# Steady continuity in a SiO₂/Si₃N₄ leakage measurement

Consider a tunnelling SiO₂ layer (1) in series with a Si₃N₄ layer (2). Let $V$ be the voltage across both layers, with fields $F_i$ and conduction current densities $J_i$ counted positive from layer 1 to layer 2. Each field is uniform within its layer, and each $J_i$ depends on its own field and on temperature. With $\beta=1/kT$, define

$$s_i=\frac{\partial\ln J_i}{\partial F_i}>0,\qquad A_i=-\frac{\partial\ln J_i}{\partial\beta}\bigg|_{F_i}.$$

## Where the assumption enters

Steady continuity sets $J_1=J_2=J_0$. A change in voltage or temperature then obeys, in both layers,

$$d\ln J_0=s_i\,dF_i-A_i\,d\beta .$$

Solving for $dF_i$ and inserting it into $dV=d_1dF_1+d_2dF_2$, where $d_i$ are the thicknesses, gives

$$g\equiv\frac{\partial\ln J_0}{\partial V}=\frac{1}{\sum_i d_i/s_i},\qquad A_0\equiv-\frac{\partial\ln J_0}{\partial\beta}\bigg|_V=\sum_i w_iA_i,\qquad w_i=g\,\frac{d_i}{s_i}.$$

The weight $w_i$ is also the fraction of a steady voltage increment that falls across layer $i$, because $d_i\,\partial F_i/\partial V=w_i$.

Now let the voltage change at a constant rate $r=dV/dt$. The charge per area at the interface is $Q=\varepsilon_2F_2-\varepsilon_1F_1$, and $J_1-J_2=dQ/dt$ need not vanish. What is equal in both layers is the terminal current density

$$J_t=J_i+\varepsilon_i\frac{dF_i}{dt}.$$

## The first correction

Take $s_i$, $A_i$ and $\varepsilon_i$ as constant over the voltage and temperature window. Let $u$ be the extra voltage on layer 1 relative to the steady division at the same $V$. Layer 2 then carries $-u$. With $C_i=\varepsilon_i/d_i$, $a=s_1/d_1$ and $b=s_2/d_2$, the two expressions for $J_t$ are

$$J_t=J_0e^{au}+C_1(w_1r+\dot u)=J_0e^{-bu}+C_2(w_2r-\dot u).$$

Expand to first order in $r$, after the starting transient has decayed. To this order $u$ is proportional to $r/J_0(V)$, so its derivative $\dot u=-gru$ is of second order. Equating the two expressions gives

$$u=\frac{r\,(C_2w_2-C_1w_1)}{J_0(a+b)} .$$

Because $w_1=b/(a+b)$ and $w_2=a/(a+b)$, substitution into either expression yields

$$J_t=J_0+rC_{\rm eff},\qquad C_{\rm eff}=w_1^2C_1+w_2^2C_2 .$$

In this model $C_{\rm eff}$ depends on neither voltage nor temperature. Differentiating $\ln J_t$ at fixed $r$ therefore gives, to first order,

$$\frac{\partial\ln J_t}{\partial V}=g(1-\eta),\qquad A_t=A_0(1-\eta),\qquad \eta=\frac{rC_{\rm eff}}{J_0}.$$

For $J_0>0$ and $A_0>0$, an upward ramp lowers both apparent quantities by the same fraction, and a downward ramp raises them.

## Size in a model memory stack

The model stack has 4 nm of SiO₂ and 8 nm of Si₃N₄. All of the following parameters are assumed:

- relative permittivities 3.9 and 7.5;
- field slopes $s_1=$ 40 nm/V and $s_2=$ 20 nm/V;
- activation energies $A_1=$ 0.05 eV and $A_2=$ 0.4 eV;
- steady current density $J_0=$ 1.0 × 10⁻⁶ A/cm² at the working point.

The weights are $w_1=$ 0.200 and $w_2=$ 0.800, and $C_{\rm eff}=$ 0.00566 F/m². At a ramp rate of 0.1 V/s, $\eta=$ 5.66 %.

| Quantity | Steady | Ramped, first order |
|---|---|---|
| Slope of $\ln J$ (1/V) | 2 | 1.89 |
| Activation energy (eV) | 0.330 | 0.311 |

Two ratios check the expansion. The exponent $au$ is 0.0393. Linearising the balance in $u$ gives the relaxation time

$$\tau=\frac{C_1+C_2}{J_0(a+b)},$$

which is 0.135 s here. The omitted $\dot u$ term, relative to the retained conduction term, has magnitude $gr\tau=$ 0.0271.

## Consequences for the measurement

**Subtracting the series capacitance is incomplete.** With $C_{\rm ser}=C_1C_2/(C_1+C_2)$,

$$C_{\rm eff}=C_{\rm ser}+(C_1+C_2)\left(w_1-\frac{C_2}{C_1+C_2}\right)^2 .$$

The first term is the displacement response at fixed interface charge. The second comes from charging the interface. In the model stack, $C_{\rm ser}$ accounts for 74.8 % of $C_{\rm eff}$.

**Ramps in both directions separate the terms.** At the same $V$ and equal $|r|$, after both starting transients have decayed, the mean of the two terminal currents is $J_0$ to first order. Half their difference is $|r|C_{\rm eff}$.

**The working point sets the ramp rate.** To hold $\eta$ at 1 %, the model requires $r=\eta J_0/C_{\rm eff}=$ 0.0177 V/s. At fixed $r$, $\eta$ varies as $e^{-gV}$, so on an upward ramp the lowest current in the fitted window sets the limit.

The first-order correction $A_t=A_0(1-\eta)$ is plotted against the steady current density $J_0$ for upward and downward ramps at $|r|=$ 0.1 V/s, with the other parameters of the model stack held fixed. The two curves lie symmetrically about $A_0$ and approach it as $J_0$ rises. The deviation falls to 1 % at $J_0=$ 5.66 × 10⁻⁶ A/cm², marked by the vertical line.

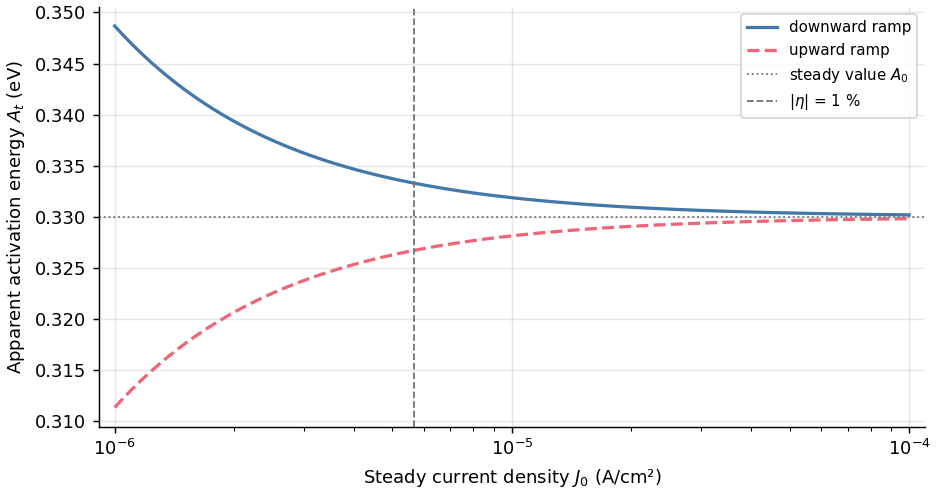

